\textbf{Student.} The density of states at a clean Dirac node vanishes at zero energy. Any disorder should broaden the node, so why should there be a threshold?

\textbf{Lecturer.} Let us fix the premises and compute. Take one isotropic Dirac node in three dimensions, with energies measured from the node:
\begin{equation}
H=\hbar v\,\boldsymbol{\alpha}\cdot\mathbf{k}+V(\mathbf{r}),\qquad
\langle V\rangle=0,\qquad
\langle V(\mathbf r)V(\mathbf r')\rangle=\gamma\,\delta(\mathbf r-\mathbf r').
\end{equation}
The $4\times4$ matrices obey $\alpha_i\alpha_j+\alpha_j\alpha_i=2\delta_{ij}$, the momenta obey $k<\Lambda$, and $V$ is Gaussian and multiplies the unit matrix. Interactions, localization and non-perturbative contributions of rare disorder configurations are left out.

The self-consistent Born approximation keeps self-energy diagrams without crossed disorder lines:
\begin{equation}
\Sigma=\gamma\int_{k<\Lambda}\frac{d^3k}{(2\pi)^3}\,G(\mathbf k).
\end{equation}
At zero energy, set $\Sigma=-i\Gamma$ and let $\eta>0$ be the infinitesimal retarded shift. With $y=\eta+\Gamma$ and $(\boldsymbol\alpha\cdot\mathbf k)^2=k^2$,
\begin{equation}
G=\frac{1}{iy-\hbar v\,\boldsymbol\alpha\cdot\mathbf k}
=-\frac{iy+\hbar v\,\boldsymbol\alpha\cdot\mathbf k}{y^2+(\hbar vk)^2}.
\end{equation}
The term odd in $\mathbf k$ integrates to zero, which leaves
\begin{equation}
\Gamma=\gamma\,y\,J(y),\qquad
J(y)=\frac{1}{2\pi^2}\int_0^\Lambda\frac{k^2\,dk}{y^2+(\hbar vk)^2}.
\end{equation}

\textbf{Student.} For $\eta=0$, the choice $\Gamma=0$ solves this for every $\gamma$. You could stop there.

\textbf{Lecturer.} The retarded limit selects the solution. Substitute $\Gamma=y-\eta$:
\begin{equation}
y\,[1-\gamma J(y)]=\eta>0 .
\end{equation}
So $\gamma J(y)<1$ is required. The function $J$ decreases with $y$, from
\begin{equation}
J(0)=\frac{\Lambda}{2\pi^2(\hbar v)^2}\equiv\frac1{\gamma_c},
\qquad
\gamma_c=\frac{2\pi^2(\hbar v)^2}{\Lambda}.
\end{equation}
If $\gamma<\gamma_c$, then $y\le\eta/(1-\gamma/\gamma_c)$, and $y$ vanishes with $\eta$. If $\gamma>\gamma_c$, the bracket is negative at small $y$, so $y$ must stay above the unique root of $\gamma J=1$. As $\eta\to0^+$, $y$ tends to that root, and $\Gamma>0$.

\textbf{Student.} How large is $\Gamma$ just above the threshold?

\textbf{Lecturer.} Write $x=\Gamma/(\hbar v\Lambda)$ and $q=k/\Lambda$. Then $\gamma J=1$ becomes
\begin{equation}
\frac{\gamma_c}{\gamma}=\int_0^1\frac{q^2\,dq}{x^2+q^2}
=1-x\arctan\frac1x .
\end{equation}
For $x\to0^+$ the arctangent tends to $\pi/2$, hence, to leading order above threshold,
\begin{equation}
\Gamma=\frac{2}{\pi}\,\hbar v\Lambda\left(1-\frac{\gamma_c}{\gamma}\right).
\end{equation}
The density of states per volume, traced over four components, follows from the same integral:
\begin{equation}
g(0)=-\frac1\pi\,\mathrm{Im}\int\frac{d^3k}{(2\pi)^3}\,\mathrm{tr}\,G
=\frac{4}{\pi}\,\Gamma J(\Gamma)=\frac{4\Gamma}{\pi\gamma}.
\end{equation}
Within these premises, I call the phase with $\Gamma>0$ and $g(0)>0$ the diffusive metal.

\textbf{Student.} You dropped the crossed lines. Near a transition, that might change the exponents.

\textbf{Lecturer.} It does, as a one-loop calculation in $d=2+\epsilon$ shows. Remove the momentum shell $\Lambda e^{-dl}<k<\Lambda$ and define
\begin{equation}
\Delta=\frac{\gamma K_d\Lambda^{\epsilon}}{(\hbar v)^2},\qquad
K_d=\frac{S_d}{(2\pi)^d},
\end{equation}
where $S_d$ is the area of the unit sphere. Let $\omega$ denote an energy on the imaginary axis. For $|\omega|\ll\hbar v\Lambda$, the shell contributes
\begin{equation}
d\Sigma=-i\omega\,\gamma\int_{\rm shell}\frac{d^dk}{(2\pi)^d}\frac1{(\hbar vk)^2}
=-i\omega\,\Delta\,dl .
\end{equation}

\textbf{Student.} That renormalizes the energy term. Doesn't the disorder vertex change too?

\textbf{Lecturer.} It changes by the same factor. A uniform potential enters as $i\omega-V$, so the same integral gives the correction to a slowly varying $V$ at leading order in gradients. The inverse propagator of the slow modes is therefore
\begin{equation}
(1+\Delta\,dl)(i\omega-V)-\hbar v\,\boldsymbol\alpha\cdot\mathbf k .
\end{equation}
Dividing by $1+\Delta\,dl$ restores the normalization. It leaves $V$ unchanged and replaces $v$ by $v(1-\Delta\,dl)$.

\textbf{Student.} Two disorder lines can also connect two different electron lines. Those diagrams are of order $\gamma^2$ and could change the variance.

\textbf{Lecturer.} There are two of them, with equal coefficients. At zero external momentum and energy, the internal momenta are opposite in one and equal in the other. Since $G(\mathbf k)=-\boldsymbol\alpha\cdot\mathbf k/(\hbar vk^2)$ is odd,
\begin{equation}
G(\mathbf k)\otimes G(-\mathbf k)+G(\mathbf k)\otimes G(\mathbf k)=0 .
\end{equation}
Closed electron loops are absent because the electrons do not interact. Thus $\gamma$ stays fixed, while
\begin{equation}
\frac{d\ln\Lambda}{dl}=-1,\qquad \frac{d\ln v}{dl}=-\Delta .
\end{equation}
Inserting these rates into the definition of $\Delta$ gives
\begin{equation}
\frac{d\Delta}{dl}=-\epsilon\Delta+2\Delta^2 .
\end{equation}
For $\epsilon>0$ the linear term makes weak disorder irrelevant. The unstable fixed point is $\Delta_*=\epsilon/2$, where the flow has slope $-\epsilon+4\Delta_*=\epsilon$. A small deviation grows as $e^{\epsilon l}$, so the correlation length exponent is $\nu=1/\epsilon$.

The cutoff energy $E_\Lambda=\hbar v\Lambda$ obeys $d\ln E_\Lambda/dl=-(1+\Delta)$. At the fixed point, $E_\Lambda\propto\Lambda^z$ with
\begin{equation}
z=1+\Delta_*=1+\frac{\epsilon}{2}.
\end{equation}

\textbf{Student.} How do these exponents enter the density of states?

\textbf{Lecturer.} The normalized slow Hamiltonian counts each low-energy state once. By dimensions,
\begin{equation}
g(E)=\frac{\Lambda^d}{E_\Lambda}\,f\!\left(\Delta,\frac{E}{E_\Lambda}\right)
\end{equation}
holds with the running values at every $l$. At criticality, run until $E_\Lambda=|E|$. With $f(\Delta_*,\pm1)$ finite and non-zero, $\Lambda\propto|E|^{1/z}$ yields
\begin{equation}
g(E)\propto|E|^{d/z-1}.
\end{equation}

For $E=0$, start slightly above the fixed point, at $\Delta_0=\Delta_*(1+\delta)$. Run to a fixed $\Delta_1>\epsilon$. There the Born equation gives a metal, since its threshold in $d$ dimensions follows from
\begin{equation}
1=\Delta\int_0^1q^{d-3}\,dq=\frac{\Delta}{\epsilon}.
\end{equation}
I take $f(\Delta_1,0)$ to be finite and non-zero on this ground, and use the one-loop flow up to $\Delta_1$. The prefactor $\Lambda^d/E_\Lambda$ changes at the logarithmic rate $-(d-1-\Delta)$, so
\begin{equation}
g(0)\propto\exp\left[-\int_{\Delta_0}^{\Delta_1}
\frac{d-1-\Delta}{\Delta(2\Delta-\epsilon)}\,d\Delta\right].
\end{equation}
Near the lower limit, the integrand is $(d-z)/[\epsilon(\Delta-\Delta_*)]$ to leading order. Its logarithm gives
\begin{equation}
g(0)\propto\delta^{(d-z)/\epsilon}=\delta^{\nu(d-z)} .
\end{equation}

\textbf{Student.} Put $d=3$, and the two calculations disagree. The Born threshold is $\Delta=1$, but the flow has $\Delta_*=1/2$.

\textbf{Lecturer.} They are different truncations. The vertex correction kept in the flow corresponds to a self-energy diagram with crossed lines, which the Born equation omits. Hence $\gamma_c$ above is the Born threshold, whereas $\delta$ measures the distance from the threshold of the flow. Extrapolating the one-loop formulas to $\epsilon=1$ gives $\nu=1$ and $z=3/2$, so
\begin{equation}
g(E)\propto|E|,\qquad g(0)\propto\delta^{3/2}.
\end{equation}
The Born result for $g(0)$ is linear in the distance from its own threshold.

\textbf{Student.} Can we turn this into a vacancy concentration for Cd$_3$As$_2$?

\textbf{Lecturer.} We can do so for a model standing in for Cd$_3$As$_2$ with neutral vacancies. Let independent vacancies of concentration $n$ each contribute $u\,\delta(\mathbf r-\mathbf R_i)$. The mean potential $nu$ shifts the zero of energy. In the covariance, the terms with $i=j$ survive, so
\begin{equation}
\gamma=nu^2 .
\end{equation}
The Gaussian premise drops the higher cumulants. Assume $\hbar v=0.2$ eV\,nm, $\Lambda=1$ nm$^{-1}$ and $u=2$ eV\,nm$^3$, and choose $n=0.22$ nm$^{-3}$.

The Born threshold is $\gamma_c=0.790$ eV$^2$\,nm$^3$, which corresponds to $n_c=\gamma_c/u^2=0.197$ nm$^{-3}$. The chosen concentration gives $\gamma=0.880$ eV$^2$\,nm$^3$, above the threshold. The leading-order formula gives $\Gamma=13.1$ meV, and the full arctangent equation gives $\Gamma=13.7$ meV. With the latter value,
\begin{equation}
g(0)=\frac{4\Gamma}{\pi\gamma}
=0.0198\ \mathrm{eV^{-1}\,nm^{-3}} .
\end{equation}
In the Born approximation, this model is therefore a diffusive metal at the chosen concentration and a semimetal below $n_c$.

The vacancy concentration $n$ is varied in the figure, which shows the Born result for $\Gamma$ at fixed $\hbar v=0.2$ eV\,nm, $\Lambda=1$ nm$^{-1}$ and $u=2$ eV\,nm$^3$. The broadening vanishes below $n_c$ and rises continuously from zero above it. The leading-order formula follows the full solution close to the threshold and falls increasingly below it at higher concentrations.

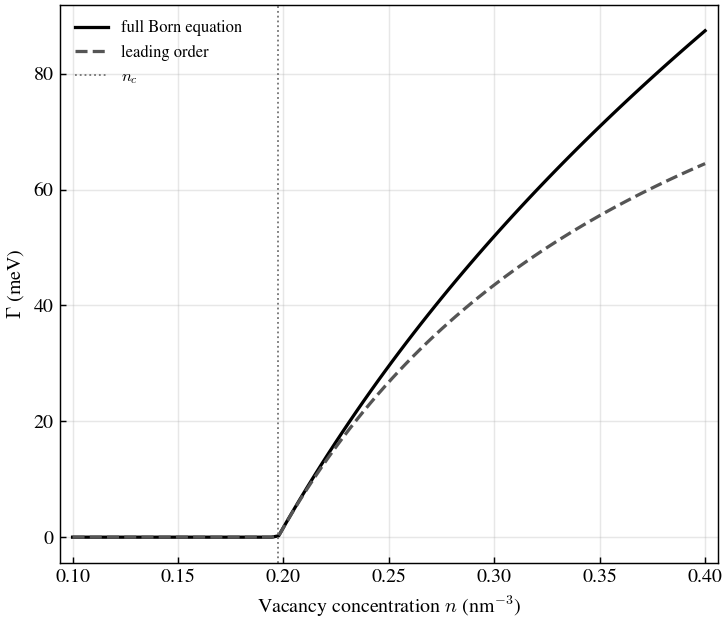

